## Viscosity law for cage and escape photoproducts

A model diphenyliodonium salt, dissolved in an alcohol RH, absorbs light. With probability $\phi_d$ per absorbed photon, the cation splits into a geminate pair, which the solvent holds in a cage:

$$\mathrm{Ph_2I^+} \xrightarrow{h\nu} [\mathrm{Ph^\bullet}\;\;\mathrm{PhI^{\bullet+}}].$$

The model allows the pair three fates.

- **Recombination**, rate constant $k_b$: the pair returns to $\mathrm{Ph_2I^+}$ and no acid forms.
- **Rearrangement in the cage**, rate constant $k_r$: the fragments couple to iodobiphenyl, $\mathrm{PhC_6H_4I}$, and release one $\mathrm{H^+}$.
- **Escape**, rate constant $k_e$: the fragments separate. The iodobenzene radical cation then reacts by $\mathrm{PhI^{\bullet+} + RH \to PhI + H^+ + R^\bullet}$ and releases one $\mathrm{H^+}$.

Secondary radicals are assumed to release no further acid, and fragments from different pairs are assumed not to meet. All yields are numbers of events per absorbed photon. The subscripts $c$, $e$ and $H$ denote the cage product iodobiphenyl, the escape product iodobenzene, and acid.

### Problem 1. Yields from competing rates

Let $p(t)$ be the probability that a pair formed at $t=0$ is in its cage at time $t$, and let $J(t)$ be the net probability flow out of the cage, with returns counted as negative. Define

$$\tau=\int_0^\infty p\,dt,\qquad k_e=\frac1\tau\int_0^\infty J\,dt .$$

Find the yields of both products and of acid, and the ratio $\rho=\phi_c/\phi_e$.

**Solution.** The balance for the caged pair is

$$\frac{dp}{dt}=-(k_b+k_r)\,p-J(t),\qquad p(0)=1,\quad p(\infty)=0 .$$

Integration over all times gives $-1=-(k_b+k_r)\tau-k_e\tau$, so

$$\tau=\frac{1}{k_b+k_r+k_e}.$$

The probability of rearrangement is $\int_0^\infty k_r\,p\,dt=k_r\tau$, and that of escape is $k_e\tau$. Multiplication by the probability of pair formation gives

$$\phi_c=\frac{\phi_d k_r}{k_b+k_r+k_e},\qquad \phi_e=\frac{\phi_d k_e}{k_b+k_r+k_e},\qquad \rho=\frac{k_r}{k_e}.$$

Both $\phi_d$ and $k_b$ cancel from the ratio. Since each product path releases one proton,

$$\phi_H=\phi_c+\phi_e=\frac{\phi_d\,(k_r+k_e)}{k_b+k_r+k_e}.$$

If escape is a first-order step, $J=k_e p$, then $p=e^{-t/\tau}$ and the defined $k_e$ is its ordinary rate constant.

### Problem 2. The escape rate constant from diffusion

Let the cage be the region in which the separation $r$ of the fragments is smaller than $R$. Inside it the probability density is uniform, $p/V$ with $V=4\pi R^3/3$. Outside it the separation diffuses freely with relative diffusion coefficient $D$, the density is continuous at $R$, and no reaction occurs. One fragment is neutral, and the model includes no other force between the two. Find $k_e$, counting a pair as escaped when its separation reaches $L$, and then let $L\to\infty$.

**Solution.** Outside the cage the density $c(r,t)$ obeys $\partial c/\partial t=D\nabla^2c$, with $c(L,t)=0$. It vanishes there at $t=0$ and again as $t\to\infty$. The time integral $C(r)=\int_0^\infty c\,dt$ therefore satisfies

$$\nabla^2 C=0,\qquad C(R)=\frac{\tau}{V},\qquad C(L)=0 .$$

The spherically symmetric solution is

$$C(r)=\frac{\tau}{V}\,\frac{1/r-1/L}{1/R-1/L}.$$

The total net outflow through the cage surface is

$$\int_0^\infty J\,dt=-4\pi R^2D\,C'(R)=\frac{4\pi D}{1/R-1/L}\,\frac{\tau}{V}\;\longrightarrow\;4\pi DR\,\frac{\tau}{V}\qquad(L\to\infty).$$

Division by $\tau$ gives

$$k_e=\frac{4\pi DR}{4\pi R^3/3}=\frac{3D}{R^2}.$$

Pairs that leave the cage and return before escaping are included, because $J$ is the net flow.

### Problem 3. The viscosity law

The fragments diffuse independently, with hydrodynamic radii $a_1$ and $a_2$, in a solvent of viscosity $\eta$. Each obeys the Stokes–Einstein relation with stick boundary conditions, $D_i=k_BT/(6\pi\eta a_i)$. Express $\rho$ in terms of $\eta$ and $T$.

**Solution.** For independent displacements the mean squares add. The separation vector of freely diffusing fragments thus has mean-square displacement $6D_1t+6D_2t=6Dt$, and

$$D=D_1+D_2=\frac{k_BT}{6\pi\eta}\,\frac{a_1+a_2}{a_1a_2}.$$

With $k_e=3D/R^2$,

$$k_e=\frac{k_BT}{2\pi\eta R^2}\,\frac{a_1+a_2}{a_1a_2},$$

and the product ratio becomes

$$\boxed{\;\rho=\frac{\phi_c}{\phi_e}=\frac{k_r}{k_e}=\frac{2\pi R^2a_1a_2\,k_r}{k_B\,(a_1+a_2)}\;\frac{\eta}{T}\;}$$

Thus $\rho\propto\eta/T$ when $k_r$, $R$, $a_1$ and $a_2$ are the same for all solvents and temperatures compared. If $k_r$ depends on temperature, the boxed formula holds with $k_r(T)$, and $\rho$ is then proportional to $k_r(T)\,\eta/T$.

### Problem 4. Acid yield along a viscosity series

Set $\beta=k_b/k_r$ and keep $\phi_d$ and $\beta$ fixed, with $\beta>0$. Write the three yields as functions of $\rho$ and find how each changes as the viscosity rises at constant temperature.

**Solution.** Substitution of $k_e=k_r/\rho$ and $k_b=\beta k_r$ into the yields of Problem 1 gives

$$\phi_e=\frac{\phi_d}{1+(1+\beta)\rho},\qquad \phi_c=\frac{\phi_d\,\rho}{1+(1+\beta)\rho},\qquad \phi_H=\frac{\phi_d\,(1+\rho)}{1+(1+\beta)\rho}.$$

Their derivatives share one denominator:

$$\frac{d\phi_e}{d\rho}=-\frac{(1+\beta)\phi_d}{[1+(1+\beta)\rho]^2},\qquad
\frac{d\phi_c}{d\rho}=\frac{\phi_d}{[1+(1+\beta)\rho]^2},\qquad
\frac{d\phi_H}{d\rho}=-\frac{\beta\,\phi_d}{[1+(1+\beta)\rho]^2}.$$

At constant temperature $\rho$ rises with $\eta$. The escape yield falls, the cage yield rises, and the acid yield falls. Of every $1+\beta$ pairs that no longer escape, one rearranges and still gives acid, while $\beta$ recombine and give none.

The acid yield runs from $\phi_d$ at $\rho\to0$ to $\phi_d/(1+\beta)$ at $\rho\to\infty$. The lower limit is not zero, because rearrangement continues to release acid when escape is blocked.

### Problem 5. Separating pair formation from recombination

The ratio $\rho$ contains neither $\phi_d$ nor $\beta$. Show how escape yields $\phi_{e,1}$ and $\phi_{e,2}$, measured in two solvents with different ratios $\rho_1$ and $\rho_2$, determine both quantities.

**Solution.** The reciprocal of the escape yield is linear in $\rho$:

$$\frac{1}{\phi_e}=\frac{1}{\phi_d}+\frac{1+\beta}{\phi_d}\,\rho .$$

The intercept and slope of the line through the two points give

$$\phi_d=\frac{\rho_2-\rho_1}{\rho_2/\phi_{e,1}-\rho_1/\phi_{e,2}},\qquad
1+\beta=\phi_d\,\frac{1/\phi_{e,2}-1/\phi_{e,1}}{\rho_2-\rho_1}.$$

### Problem 6. A diphenyliodonium salt in a series of alcohols

The model salt is irradiated at 298 K in four model alcohols A, B, C and D, with assumed viscosities of 0.5, 1, 2 and 4 mPa s. The quantities $\phi_d$, $k_b$, $k_r$, $R$, $a_1$ and $a_2$ are the same in all four. Made-up readings give a cage/escape ratio of 0.2 in A, and escape yields of 0.4 in A and 0.12 in D.

(a) Find $\phi_d$ and $\beta$, and predict all yields.

(b) At what viscosity do the two products form in equal amounts?

(c) Find $k_r$ and $k_b$ for assumed radii $a_1=$ 0.25 nm and $a_2=$ 0.3 nm and an assumed cage radius $R=$ 0.7 nm.

(d) Alcohol D is warmed to 323 K, where its assumed viscosity is 2 mPa s. Find the new ratio if $k_r$ and the three radii stay fixed.

**Solution.** (a) At one temperature the viscosity law reads $\rho=\rho_A\,\eta/\eta_A$, which gives $\rho_D=$ 1.60. The two-point formulas of Problem 5, applied to A and D, yield

- $\phi_d=$ 0.600,
- $\beta=$ 1.50.

The expressions of Problem 4 then fill the table.

| Alcohol | $\eta$ (mPa s) | $\rho=\phi_c/\phi_e$ | $\phi_e$ | $\phi_c$ | $\phi_H$ |
|---|---|---|---|---|---|
| A | 0.5 | 0.2 | 0.400 | 0.0800 | 0.480 |
| B | 1 | 0.400 | 0.300 | 0.120 | 0.420 |
| C | 2 | 0.800 | 0.200 | 0.160 | 0.360 |
| D | 4 | 1.60 | 0.120 | 0.192 | 0.312 |

From A to D the product ratio grows by a factor of 8, whereas the acid yield falls by a factor of 1.54. The high-viscosity limit of the acid yield is $\phi_d/(1+\beta)=$ 0.240.

(b) Setting $\rho=1$ gives $\eta^*=\eta_A/\rho_A=$ 2.50 mPa s. This value lies between the viscosities of C and D, so iodobenzene is the main product in C and iodobiphenyl in D.

How much acid remains as rising viscosity shifts the products from escape to cage? The three yields are plotted against $\eta$ at 298 K, with $\phi_d=$ 0.600 and $\beta=$ 1.50 held fixed. The product curves cross at $\eta^*$, while the acid yield falls towards $\phi_d/(1+\beta)=$ 0.240, which the cage yield approaches from below.

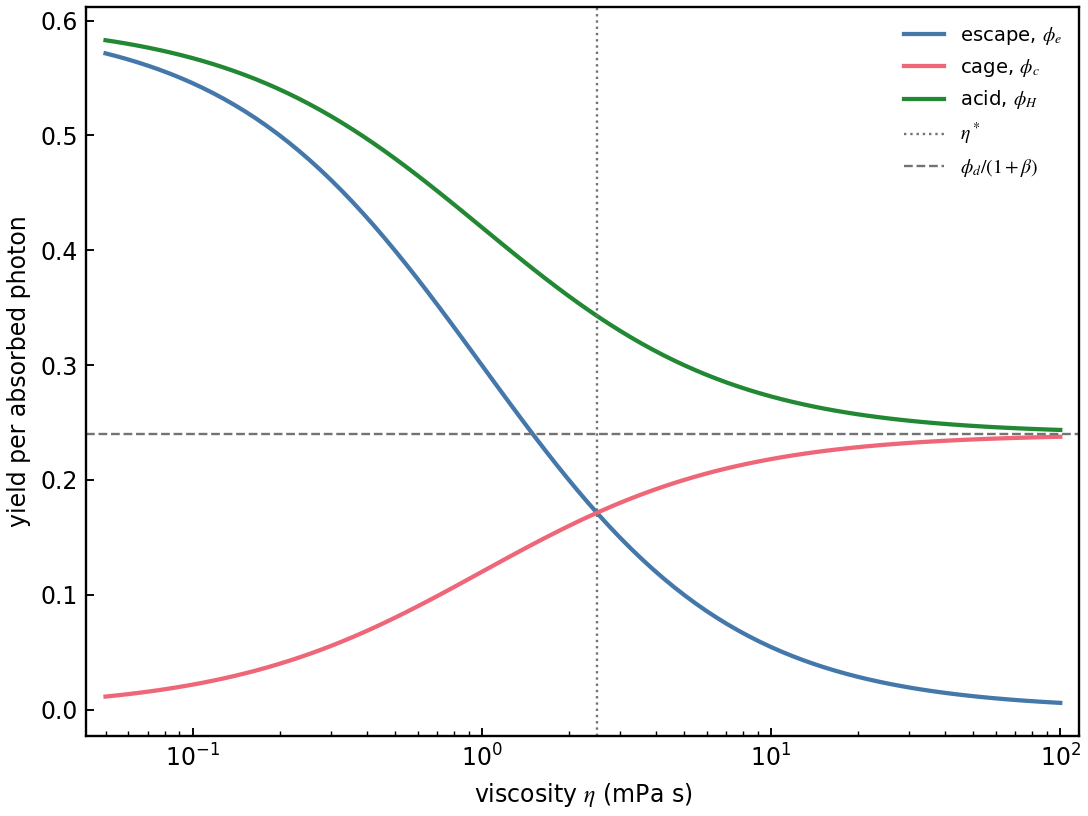

(c) Solving the boxed law for the rearrangement rate constant gives

$$k_r=\frac{\rho_A\,k_BT\,(a_1+a_2)}{2\pi\eta_A R^2a_1a_2}.$$

The result is $k_r=$ 3.92 $\mathrm{ns^{-1}}$, and $k_b=\beta k_r=$ 5.88 $\mathrm{ns^{-1}}$. In alcohol C the escape rate constant is $k_e=k_r/\rho_C=$ 4.90 $\mathrm{ns^{-1}}$. These rate constants depend on the assumed radii; the yields in the table do not.

(d) With both viscosity and temperature changed,

$$\rho_w=\rho_A\,\frac{\eta_w/T_w}{\eta_A/T}.$$

This gives $\rho_w=$ 0.738. Warm D has the same viscosity as C at 298 K, yet its ratio is smaller than the value 0.800 found for C. The remaining factor is $T/T_w=$ 0.923: at equal viscosity, the warmer pair diffuses apart faster.